Appendix: Exchange between j_eff = 1/2 moments on a straight corner-sharing bond

1. Model and conventions

Two IrO₆ octahedra that share one oxygen corner form the bond Ir(i)–O–Ir(j). The model represents the corner-sharing bond of post-perovskite CaIrO₃ by a straight link between two undistorted octahedra with parallel axes. Formal valences Ca²⁺ and O²⁻ leave Ir⁴⁺ with five 5d electrons. The model places all five in the t2g shell, so each site carries one t2g hole.

The x axis and the unit vector r point along the bond. The orbitals are labelled by the missing coordinate: |x⟩ = yz, |y⟩ = zx, |z⟩ = xy. Arrows and Pauli matrices σ refer to the real spin of the hole.

Hopping. The orbital zx reaches its partner through the oxygen p_z orbital, and xy does so through p_y. Fourfold symmetry about the bond gives both paths the same amplitude t. The orbital yz has angular momentum ±2 about the bond, while p orbitals have at most ±1, so yz does not hop through oxygen. Direct Ir–Ir hopping is set to zero. With the projector Π = |y⟩⟨y| + |z⟩⟨z|, a hole in state u on one site arrives on the other as tΠu. The sign of t drops out, because t enters squared.

Spin–orbit coupling. Within t2g the orbital momentum is L = −l, where l has the matrix elements (l_a)_bc = −iε_abc of a p shell. For one hole the coupling is ζ l·s with ζ > 0 and s = σ/2. Its lowest level is the doublet

|χ⟩⟩ = (1/√3) Σ_a |a⟩ σ_a χ, (1)

where χ is a two-component spinor. To verify this, apply l·σ: component b becomes Σ_ac (−iε_abc) σ_a σ_c χ = −2σ_b χ. Hence l·s = −1, which is the value for j = 1/2. The doublet lies at −ζ and the j = 3/2 quartet at +ζ/2. Pauli matrices acting on χ in the doublet are called τ, and the pseudospin is S = τ/2.

Interaction. Two holes on one site repel each other with the rotationally invariant Kanamori interaction. It acts on their orbital labels and leaves their spins alone:

V = U − 2JH + JH (P + K). (2)

Here P|ab⟩ = |ba⟩, and K|ab⟩ = δ_ab Σ_c |cc⟩. Two holes in the same orbital then have diagonal energy U, and two in different orbitals have U − 2JH. The operator P supplies Hund exchange and K supplies pair hopping. A site with one hole or none has no interaction energy in this convention. Stability of the singly occupied state requires U > 3JH, with JH ≥ 0.

The exchange is calculated to second order in t. The spin–orbit energy is omitted from the energies of the doubly occupied states but selects the doublet (1) on singly occupied sites.

2. Result

Apart from a constant, the bond Hamiltonian is

H = J1 Sᵢ·Sⱼ + J2 (Sᵢ·r)(r·Sⱼ), (3)

J1 = (16t²/9) [1/(2E_T) + 1/(6E_S) + 1/(3E_A)], (4)

J2 = (4t²/9) [1/E_T − 1/E_S], (5)

with E_T = U − 3JH, E_S = U − JH and E_A = U + 2JH. Positive J1 is antiferromagnetic, and the bond is counted once.

At JH = 0 the three energies coincide, so J2 = 0 and J1 = 16t²/(9U). The same value follows from the hopping within the doublet. Equation (1) gives ⟨⟨χ|Π|χ'⟩⟩ = (1/3) χ†(σ_y² + σ_z²)χ' = (2/3) χ†χ', hence t_eff = 2t/3 and J1 = 4t_eff²/U.

For JH > 0, J2 is positive. The ratio is

J2/J1 = JH (U + 2JH) / [2(U² − U JH − JH²)], (6)

which tends to JH/(2U) for small JH/U.

3. First derivation: project a spin–orbital Hamiltonian

This route builds an operator for arbitrary spins and orbitals and then restricts it to the doublets.

Step 1: second order. Let u be the hole state on i and v that on j. A hop from i to j produces two holes in Πu and v. Their normalised wave function is √2 𝒜(Πu ⊗ v), with antisymmetriser 𝒜 = (1 − P P_s)/2, where P_s exchanges the spins. A hop from j to i gives √2 𝒜(u ⊗ Πv). Since 𝒜 commutes with V, the second-order Hamiltonian is

H = −2t² Σ_k Π_k 𝒜 V⁻¹ Π_k, k = i, j. (7)

Step 2: invert V. Let Q_t = (3 + σᵢ·σⱼ)/4 and Q_s = (1 − σᵢ·σⱼ)/4 project on spin triplet and spin singlet. Antisymmetry pairs the triplet with P = −1 and the singlet with P = +1. For P = −1, K vanishes and V = E_T. For P = +1, K has the eigenvalues 0 and 3, because K(K − 3) = 0; these give E_S and E_A. The projector for K = 3 is K/3. Therefore

𝒜V⁻¹ = Q_t (1 − P)/(2E_T) + Q_s (1 + P)/(2E_S) + Q_s (K/3)(1/E_A − 1/E_S). (8)

Step 3: insert the hopping projectors. In P and K the factors Π_k restrict the orbital sums to y and z, whichever site k is. Call the restricted operators P' and K', and let N = Πᵢ + Πⱼ. Then

H = −t² { N (Q_t/E_T + Q_s/E_S) + 2P' (Q_s/E_S − Q_t/E_T) + (4/3) K' Q_s (1/E_A − 1/E_S) }. (9)

This is a spin–orbital Hamiltonian; the doublets have not entered yet.

Step 4: projection rule. By equation (1), a product of an orbital operator |a⟩⟨b| and a spin operator O has the doublet matrix

|a⟩⟨b| O → (1/3) τ_a O(τ) τ_b, (10)

where O(τ) is O with σ replaced by τ. On one site this gives

Π → 2/3, σ_c → −τ_c/3, Πσ_x → −(2/3)τ_x, Πσ_y → 0, Πσ_z → 0.

Write X, Y and Z for the products τᵢτⱼ of the x, y and z components. The terms of N σᵢ·σⱼ combine to 2(−2/3)(−1/3)X = 4X/9.

For P' the sum over orbitals is (1/9) Σ_ab τ_aτ_b ⊗ τ_bτ_a, with a and b equal to y or z. The two equal pairs give 2. The two unequal pairs give X each, because τ_yτ_z = iτ_x and τ_zτ_y = −iτ_x. In K' the second factor is τ_aτ_b instead, so the unequal pairs change sign. Thus

P' → (2/9)(1 + X), K' → (2/9)(1 − X).

With σᵢ·σⱼ included, each equal pair contributes X + Y + Z. Each unequal pair contributes 1 + Y + Z in P' and −1 + Y + Z in K'. As an example, for a = y and b = z the three spin components give τ_yτ_xτ_z = −i, τ_yτ_yτ_z = τ_z and τ_yτ_zτ_z = τ_y. Hence

P' σᵢ·σⱼ → (2/9)(1 + X + 2Y + 2Z),
K' σᵢ·σⱼ → (2/9)(−1 + X + 2Y + 2Z).

Step 5: combine. The five products needed in (9) are

N Q_t → 1 + (1/9)X,
N Q_s → 1/3 − (1/9)X,
P' Q_t → (1/9)(2 + 2X + Y + Z),
P' Q_s → −(1/9)(Y + Z),
K' Q_s → (1/9)(1 − X − Y − Z).

Substitution and collection of the denominators give

H = −t² { [5/9 − X/3 − (2/9)(Y + Z)]/E_T + [5 + X − 2(Y + Z)]/(27E_S) + 4[1 − X − Y − Z]/(27E_A) }. (11)

Since X = 4SᵢˣSⱼˣ, and likewise for Y and Z, the coefficient of SᵢʸSⱼʸ and of SᵢᶻSⱼᶻ is

J1 = 4t² [2/(9E_T) + 2/(27E_S) + 4/(27E_A)],

which is equation (4). The coefficient of SᵢˣSⱼˣ is

Jx = 4t² [1/(3E_T) − 1/(27E_S) + 4/(27E_A)].

The difference Jx − J1 = (4t²/9)(1/E_T − 1/E_S) is J2, equation (5). No term linear in a single pseudospin and no antisymmetric term appears in (11).

4. Second derivation: follow the holes with spins quantised along the bond

This route starts from four product states of the bond and inverts small matrices of V. It needs neither the spin–orbital Hamiltonian nor the classification into E_T, E_S and E_A.

Step 1: a basis adapted to the bond. Quantise spin and pseudospin along x. Write |0⟩ = |x⟩ and |±⟩ = (|y⟩ ± i|z⟩)/√2. Equation (1) becomes

|⇑⟩ = (|0↑⟩ + √2 |+↓⟩)/√3,
|⇓⟩ = (−|0↓⟩ + √2 |−↑⟩)/√3. (12)

The orbital |0⟩ is immobile, and |±⟩ both hop with amplitude t. The part of ⇑ that hops is √(2/3)|+↓⟩, and that of ⇓ is √(2/3)|−↑⟩.

The total angular momentum about x, orbital plus spin, is conserved by the hopping and by V. It is +1/2 for ⇑ and −1/2 for ⇓. Consequently ⇑⇑ and ⇓⇓ do not mix with each other or with the antiparallel states. Time reversal makes their energies equal. The bond Hamiltonian then has three parameters and a possible phase of the exchange amplitude:

E(⇑⇑) = C + Jx/4, E(⇑⇓) = C − Jx/4, F = ⟨⇓⇑|H|⇑⇓⟩ = J⊥/2. (13)

The last relation holds for real F and follows from SᵢʸSⱼʸ + SᵢᶻSⱼᶻ = (Sᵢ⁺Sⱼ⁻ + Sᵢ⁻Sⱼ⁺)/2. An imaginary part of F would be an antisymmetric exchange along x.

Step 2: parallel pseudospins. Let |a, b⟩ be a normalised state of two holes on one site, with |b, a⟩ = −|a, b⟩. From ⇑⇑ a hop from i to j brings √(2/3)|+↓⟩ to a site in state ⇑. The Pauli principle removes |+↓, +↓⟩, which leaves

t(√2/3) |+↓, 0↑⟩.

By equation (2), V connects |+↓, 0↑⟩ with |0↓, +↑⟩ through P, while K gives zero. The matrix has U − 2JH on the diagonal and JH off it. The diagonal element of its inverse is

a = (U − 2JH)/[(U − JH)(U − 3JH)].

The hop from j to i contributes the same amount, so

E(⇑⇑) = −(4t²/9) a. (14)

Step 3: antiparallel pseudospins. The hop from i to j leads from the two antiparallel states to

⇑⇓: t(√2/3) [−|+↓, 0↓⟩ + √2 |+↓, −↑⟩],
⇓⇑: t(√2/3) [|−↑, 0↑⟩ + √2 |−↑, +↓⟩]. (15)

The first terms have parallel spins in different orbitals. There P = −1 and K = 0, so their energy is U − 3JH. They differ in total spin projection and cannot interfere. The second terms are the same state up to sign, since |−↑, +↓⟩ = −|+↓, −↑⟩.

V acts on |+↓, −↑⟩ within the space of |+↓, −↑⟩, |−↓, +↑⟩ and |0↓, 0↑⟩. In the (+, −) basis the pair sum in K reads Σ_c |cc⟩ = |+−⟩ + |−+⟩ + |00⟩. The matrix of V is therefore

( U − JH   2JH   JH )
( 2JH   U − JH   JH )
( JH   JH   U )

The first diagonal element of its inverse is the cofactor U(U − JH) − JH² divided by the determinant:

g = (U² − U JH − JH²)/[(U − 3JH)(U − JH)(U + 2JH)]. (16)

With both hopping directions included,

E(⇑⇓) = −(4t²/9) [1/(U − 3JH) + 2g],
F = +(8t²/9) g. (17)

The positive sign of F comes from the interchange of the two holes. F is real, so the antisymmetric exchange vanishes.

Step 4: read off the couplings. Equations (13) and (17) give

J⊥ = 2F = (16t²/9) g.

The energy difference gives Jx = 2[E(⇑⇑) − E(⇑⇓)], or

Jx = (16t²/9) g + (8t²/9) [1/(U − 3JH) − a].

The last bracket equals JH/[(U − JH)(U − 3JH)]. Hence

J2 = Jx − J⊥ = 8t² JH/[9(U − JH)(U − 3JH)]. (18)

Agreement with the first route. Partial fractions turn (16) into g = 1/(2E_T) + 1/(6E_S) + 1/(3E_A), so J⊥ is J1 of equation (4). In the same way (18) is equation (5). Division of (18) by J⊥ gives equation (6).

The origin of the anisotropy is visible in the second route. At JH = 0 both a and 1/(U − 3JH) equal 1/U, and their difference in Jx disappears. Hund coupling separates the cost of an immobile yz hole that meets an arriving hole of parallel spin from the cost when the spins are opposite. The orbital content of the doublet ties this difference to the bond axis.

5. Levels and a numerical example

The eigenstates of (3) are the pseudospin singlet and three triplet states. The triplet state with zero total pseudospin projection along the bond lies J1 above the singlet. The other two triplet states are degenerate and lie a further J2/2 higher.

For a product state with mean pseudospins n/2 and −n/2, where n is a unit vector, the bond energy is −[J1 + J2 (n·r)²]/4. Positive J2 therefore favours antiparallel pseudospins along the bond in such product states.

Take the assumed model parameters t = 0.2 eV, U = 2 eV and JH = 0.2 eV. Without Hund coupling the exchange would be 16t²/(9U) = 35.6 meV. Equations (4) and (5) give J1 = 41.9 meV and J2 = 2.82 meV. The ratio J2/J1 is 0.0674, compared with 0.0500 from the leading term JH/(2U). These values belong to the model parameters.

Both couplings grow with JH, J2 from zero and J1 from the value 16t²/(9U) marked by the horizontal line. The curves are equations (5) and (4) at fixed t = 0.2 eV and U = 2 eV. J1 remains the larger coupling over the whole range shown.

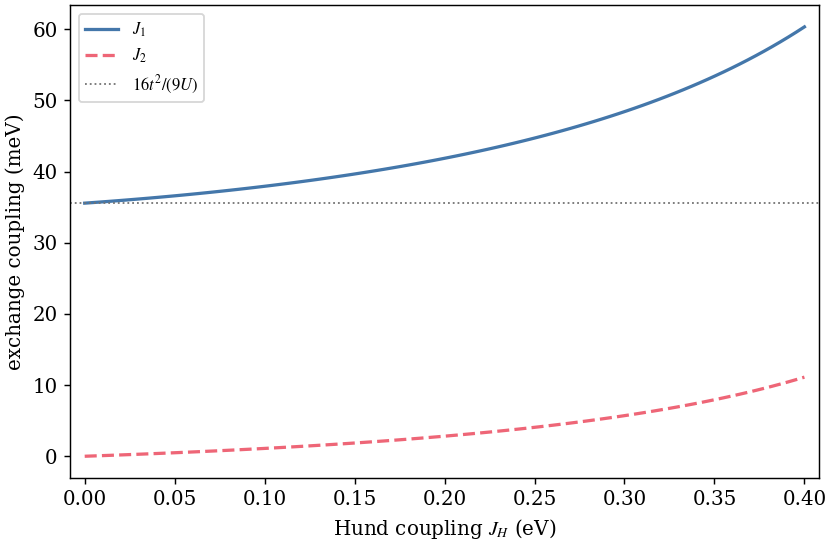

6. What each route assumes

Both routes share these premises:

• The bond is straight, both octahedra have the same axes, and zx and xy hop with equal amplitude through oxygen, while yz does not hop.
• The hopping is small compared with U − 3JH, so second order in t is kept.
• The exchange scale t²/(U − 3JH) is small compared with the doublet–quartet gap 3ζ/2, so each singly occupied site stays in the doublet.
• For JH > 0, ζ is small compared with the energies of the doubly occupied states and with their separations by JH, so it is omitted from the denominators.

At JH = 0 the last premise is unnecessary for the exchange. V is then the constant U, and a hole that hops into the quartet raises the intermediate energy to U + 3ζ/2. To restore both doublets this same hole must return. The sum of its squared amplitudes is t²(2/3 − 4/9) = 2t²/9 for either pseudospin direction, so the process shifts the energy by a constant. The pseudospin-dependent part comes from hops within the doublet, with denominator U, and J1 = 16t²/(9U) is independent of ζ.

The operator route further uses the full rotational invariance of V, which reduces V⁻¹ to three energies and two orbital operators. It does not use angular momentum conservation about the bond. Unequal hopping amplitudes of zx and xy can be treated by replacing tΠ in equation (7) by the corresponding diagonal matrix.

The state route uses conservation of angular momentum about the bond, and hence equal hopping of zx and xy. It does not need the cubic composition of the doublet. If a crystal field along the bond changes (12) to |⇑⟩ = cos θ |0↑⟩ + sin θ |+↓⟩, with |⇓⟩ changed accordingly, the same steps give

J⊥ = 4t² sin⁴θ g,
J2 = 2t² sin²θ cos²θ (1/E_T − 1/E_S),

provided that the crystal-field energy is also omitted from the denominators. The cubic doublet has sin²θ = 2/3, which restores equations (4) and (5).